## Why is the orbital angular momentum of octahedral Ti³⁺ not quenched?

I am modelling an electron trapped on an octahedral titanium site of a memory oxide as Ti³⁺ ($3d^1$) with a ${}^2T_{2g}$ ground term. The argument for quenching says that real orbitals have $\langle\mathbf L\rangle=0$. But $d_{yz}$, $d_{zx}$ and $d_{xy}$ are real, so how can this term carry orbital angular momentum? Which rule decides what operators act within a degenerate level, and what becomes of it when spin–orbit coupling produces a $\Gamma_8$ quartet?

---

## Answer

Time reversal decides whether an operator belongs to the symmetric or the antisymmetric square of the level's representation. Three orbitals and one spin display both cases.

Take one $d$ electron on a rigid octahedral site, with operators projected onto the level in question and no mixing between $t_{2g}$ and $e_g$. Angular momenta are in units of $\hbar$, and the spin $g$ factor is set to 2. Inversion is $+1$ on all $d$ states, so I use the rotation group $O$ and drop the subscript $g$ on representations.

### The rule

Time reversal $\Theta$ is antiunitary, $\langle a|b\rangle=\langle\Theta b|\Theta a\rangle$, and commutes with rotations. Suppose it maps a level $\Gamma$ onto itself, with $\Theta^2=\epsilon=\pm1$. Let $X$ be Hermitian, with $\Theta X\Theta^{-1}=\tau X$, where $\tau=+1$ is time-even and $\tau=-1$ is time-odd.

The matrix of $X$ in the level is equivalent to the bilinear form $B_X(u,v)=\langle\Theta u|Xv\rangle$. Antiunitarity and then hermiticity give

$$B_X(u,v)=\langle\Theta Xv|\Theta^2u\rangle=\epsilon\tau\langle X\Theta v|u\rangle=\epsilon\tau\,B_X(v,u).$$

For a rotation $g$ we have $B_{gXg^{-1}}(gu,gv)=B_X(u,v)$, so the forms transform as the operators do. Because $\Theta$ makes $\Gamma$ equivalent to its complex conjugate, the forms carry $\Gamma\otimes\Gamma$. An irreducible set of operators therefore vanishes in the level unless its representation occurs in the following part of that product:

| | time-even | time-odd |
|---|---|---|
| $\Theta^2=+1$ | symmetric square | antisymmetric square |
| $\Theta^2=-1$ | antisymmetric square | symmetric square |

An orbital singlet has no antisymmetric square. Since $\mathbf L$ is time-odd, **$\langle\mathbf L\rangle=0$ in an orbital singlet**, whatever the site symmetry.

The two squares have characters $\tfrac12[\chi(g)^2\pm\chi(g^2)]$. Order the classes as identity, $8C_3$, $3C_2$, $6C_4$, $6C_2'$, with spinor rotation angles $0,2\pi/3,\pi,\pi/2,\pi$. Reduction in $O$ gives:

| Level | $\chi(g)$ | $\chi(g^2)$ | symmetric | antisymmetric |
|---|---|---|---|---|
| $E$ | $2,-1,2,0,0$ | $2,-1,2,2,2$ | $A_1+E$ | $A_2$ |
| $T_2$ | $3,0,-1,-1,1$ | $3,0,3,-1,3$ | $A_1+E+T_2$ | $T_1$ |
| $\Gamma_7$ | $2,1,0,-\sqrt2,0$ | $2,-1,-2,0,-2$ | $T_1$ | $A_1$ |
| $\Gamma_8$ | $4,-1,0,0,0$ | $4,1,-4,0,-4$ | $A_2+2T_1+T_2$ | $A_1+E+T_2$ |

### Three orbitals: $\Theta^2=+1$

Use the real basis $|yz\rangle,|zx\rangle,|xy\rangle$, numbered 1, 2, 3. Without spin, $\Theta$ is complex conjugation $K$. A Hermitian $3\times3$ matrix then splits into two parts:

- The real symmetric part is time-even. It contains the identity ($A_1$), two traceless diagonal matrices ($E$) and three off-diagonal ones ($T_2$).
- The imaginary antisymmetric part is time-odd and has three components ($T_1$).

This reproduces the $T_2$ row. As $\mathbf L$ is a time-odd $T_1$ operator, it is allowed. To find its size, apply $L_z=-i(x\partial_y-y\partial_x)$:

$$L_z\,yz=-i\,zx,\qquad L_z\,zx=i\,yz,\qquad L_z\,xy=-i(x^2-y^2).$$

The last function belongs to $e_g$ and is projected out. Cyclic permutation gives the other components:

$$(L_k)_{ab}=i\varepsilon_{kab},\qquad \mathbf L=-\mathbf l,$$

where $\mathbf l$ is the angular momentum 1 in a Cartesian basis. The eigenstates of $l_z$ are

$$|0\rangle=|xy\rangle,\qquad|\pm1\rangle=\mp\frac{|yz\rangle\pm i|zx\rangle}{\sqrt2}.$$

Each real orbital does have $\langle\mathbf L\rangle=0$. But degeneracy makes the complex combinations $|\pm1\rangle$ stationary states too, and they have $L_z=\mp1$.

Degeneracy alone is not enough. In $e_g$, $L_z(x^2-y^2)=4i\,xy$ and $L_z(2z^2-x^2-y^2)=0$, so the projected $\mathbf L$ vanishes. Correspondingly, the $E$ row contains no $T_1$.

The rule also forbids operators that the full product $T_2\otimes T_2$ would allow. The potential $xy(x^2-y^2)$ is a time-even $T_1$ component. Reflections leave just its element between $yz$ and $zx$, whose integrand $x^2y^2z^2(x^2-y^2)$ is odd under $x\leftrightarrow y$ and integrates to zero.

### Adding spin: $\Theta^2=-1$

On the six states of ${}^2T_{2}$, take $\Theta=-i\sigma_yK$ and $\mathbf J=\mathbf l+\mathbf S$. With $\zeta>0$, the spin–orbit coupling is

$$H_{\rm so}=\zeta\,\mathbf L\cdot\mathbf S=-\frac\zeta2\left[J(J+1)-\frac{11}4\right].$$

The $J=3/2$ quartet ($\Gamma_8$) lies at $-\zeta/2$ and the $J=1/2$ doublet ($\Gamma_7$) at $+\zeta$.

Under $O$ the three orbitals transform like $x,y,z$ times the sign $A_2$. That sign cancels in operators, so $\mathbf J$ transforms as $T_1$. Since $\Theta$ reverses $\mathbf J$, a symmetrized product of $k$ components has $\tau=(-1)^k$. The following products span the tensors of ranks 0 to 3, hence all $1+3+5+7=16$ operators on the quartet:

| Operators | Type | $\tau$ |
|---|---|---|
| $1$ | $A_1$ | $+$ |
| $2J_z^2-J_x^2-J_y^2,\ J_x^2-J_y^2$ | $E$ | $+$ |
| $\{J_x,J_y\}$ and cyclic | $T_2$ | $+$ |
| $J_z$ and cyclic | $T_1$ | $-$ |
| $J_z^3$ and cyclic | $T_1$ | $-$ |
| $\{J_z,J_x^2-J_y^2\}$ and cyclic | $T_2$ | $-$ |
| $J_xJ_yJ_z+J_zJ_yJ_x$ | $A_2$ | $-$ |

Braces denote anticommutators. Thus **$\Gamma_8$ has six time-even operators, $A_1+E+T_2$, and ten time-odd ones, $A_2+2T_1+T_2$**. These are its antisymmetric and symmetric squares respectively, so the two squares have exchanged roles, as the rule requires.

Within the quartet the projection theorem gives $\mathbf l=\tfrac23\mathbf J$ and $\mathbf S=\tfrac13\mathbf J$. Therefore

$$\mathbf L=-\tfrac23\mathbf J,\qquad \mathbf L+2\mathbf S=0.$$

The unquenched orbital moment cancels the spin moment in this model. An allowed operator can thus still vanish: the rule is a necessary condition.

### Quenching it, with numbers

Add a time-even tetragonal field with $\delta>0$:

$$H=-\zeta\,\mathbf l\cdot\mathbf S+\delta\,l_z^2.$$

For $\zeta=0$ the lowest orbital is the singlet $|xy\rangle$, and $\mathbf L$ is quenched. For $\zeta>0$, $J_z$ is conserved. The states $J_z=\pm3/2$ lie at $\delta-\zeta/2$, and the $J_z=1/2$ block in the basis $|0,\uparrow\rangle,|1,\downarrow\rangle$ is

$$\begin{pmatrix}0&-\zeta/\sqrt2\\-\zeta/\sqrt2&\delta+\zeta/2\end{pmatrix}.$$

Its eigenvalues are

$$E_\pm=\tfrac12\left(\delta+\tfrac\zeta2\pm R\right),\qquad R=\sqrt{(\delta+\zeta/2)^2+2\zeta^2}.$$

Since $R>3\zeta/2$, the ground level is $E_-$. Its Kramers partners are

$$|{+}\rangle=\cos\phi\,|0,\uparrow\rangle+\sin\phi\,|1,\downarrow\rangle,$$

$$|{-}\rangle=\Theta|{+}\rangle=\cos\phi\,|0,\downarrow\rangle+\sin\phi\,|{-1},\uparrow\rangle,$$

with $0<\phi<\pi/4$ and

$$w=\sin^2\phi=\frac12\left(1-\frac{\delta+\zeta/2}{R}\right).$$

A Kramers doublet ($\Theta^2=-1$) has a one-dimensional antisymmetric square, which the identity already occupies. The rule therefore makes every time-even operator a multiple of the identity here, while time-odd operators can distinguish the partners. Direct evaluation agrees:

$$\langle l_z^2\rangle_\pm=w,\qquad\langle L_z\rangle_\pm=\mp w,$$

with no off-diagonal elements, because both operators conserve $J_z$. The $g$ factor along the axis is $g_\parallel=2\langle L_z+2S_z\rangle_+=2(1-3w)$.

Assume $\zeta$ = 20 meV, which puts $\Gamma_7$ at 30 meV above $\Gamma_8$ in the cubic limit. For three assumed values of $\delta$ the model gives:

| $\delta$ (meV) | $E_-$ (meV) | $\langle L_z\rangle_+$ | $g_\parallel$ |
|---|---|---|---|
| 10 | −7.32 | −0.211 | 0.732 |
| 50 | −3.17 | −0.0477 | 1.71 |
| 200 | −0.948 | −0.00447 | 1.97 |

As $\delta\to0$, $w\to1/3$, which recovers the quartet values $\langle L_z\rangle_+=-1/3$ and $g_\parallel=0$. For $\delta\gg\zeta$, $w\simeq\zeta^2/2\delta^2$ tends to zero and $g_\parallel\to2$: the ground doublet becomes a spin attached to a quenched orbital singlet.

How strong must the tetragonal field be to quench the orbital moment? The plot shows the orbital part $\langle L_z\rangle_+=-w$, the spin part $2\langle S_z\rangle_+=1-2w$ and their sum $g_\parallel/2$ against $\delta$, at fixed $\zeta$ = 20 meV. For $\delta\ll\zeta$ the two parts approach $-1/3$ and $+1/3$ and cancel; the crossover is smooth and lies near $\delta\approx\zeta$, beyond which the orbital part dies away and the sum rises to the pure spin value 1.

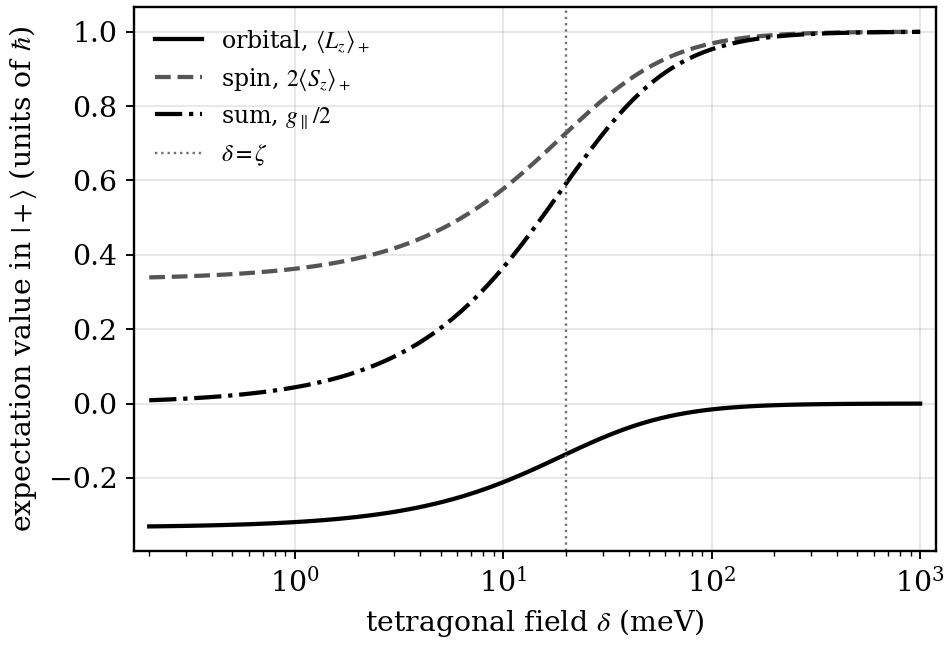

